# How to read transmission from a circle of amplitudes

An electron crossing a single-atom contact can pass through several orbitals at once, and their contributions add as complex numbers. The circle below turns that addition into a length measured with a ruler. It is drawn for a model aluminium atom held symmetrically between two electrodes. Each orbital has a level $\varepsilon$, measured from the Fermi energy, and a half-width $\gamma$ from its coupling to the electrodes. Its amplitude is $\gamma/(-\varepsilon+i\gamma)$.

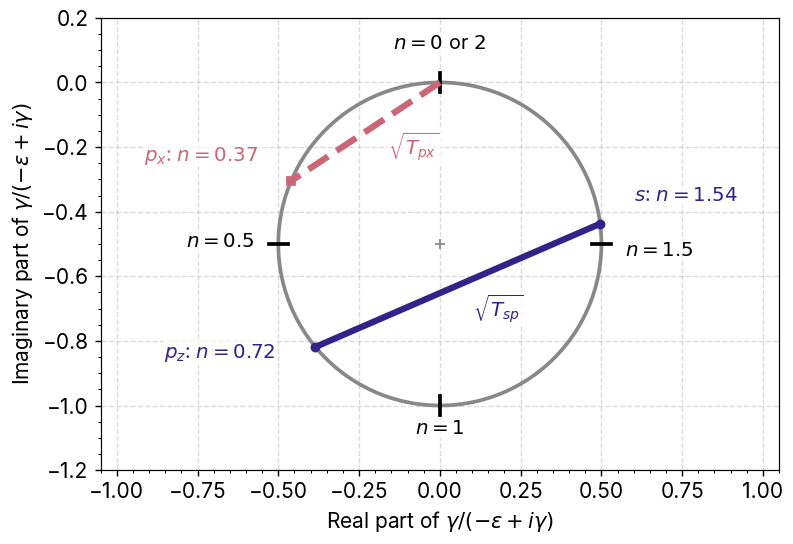

**1. Find the orbital.** Whatever $\varepsilon$ and $\gamma$ are, the amplitude lies on the grey circle, whose diameter is 1. The position along it gives the occupation $n$, counting both spins. Start at the top with an empty orbital and go down the left side: each added electron is half a turn.

**2. Read an orbital that acts alone.** The $p_x$ orbital doesn't mix with the others, so its amplitude is the dashed line from the top of the circle. The transmission probability $T_{px}$ is that length squared. On this circle there is a shortcut: the squared distance from the top equals the depth below zero. Read the height of the salmon square, drop the minus sign, and you have $T_{px}$.

**3. Read a pair that interferes.** The $s$ and $p_z$ orbitals share a channel. The $p_z$ lobes on opposite sides of the atom have opposite signs, so the two amplitudes are subtracted. A difference between two points is the line joining them, here the solid blue chord. It spans about 0.88 horizontally and 0.38 vertically, so

$$T_{sp}\approx0.88^2+0.38^2\approx0.92.$$

This assumes that each electrode couples to only one $s$–$p_z$ combination. The model's full calculation gives 0.94.

Now apply the depth shortcut to the blue dots. Alone, $s$ would transmit about 0.44 and $p_z$ about 0.82. Those probabilities add up to more than 1, which no single channel can carry; the chord can never exceed the diameter.

**4. Move the ends.** Slide both blue dots round the circle by the same amount and the chord keeps its length. Only the difference in occupation matters:

$$T_{sp}=\sin^2\frac{\pi(n_s-n_{p_z})}{2}.$$

If the dots meet, the channel closes, even where each orbital alone would conduct well.

To open it fully, the chord must pass through the small cross at the centre. Keep $p_z$ where it is and slide $s$ up the right side to the point opposite, $n=1.72$. The depth of $s$ shrinks to about 0.18, so on its own it would conduct less than before. Yet the pair now transmits perfectly: what $s$ loses in size, it more than makes up in phase.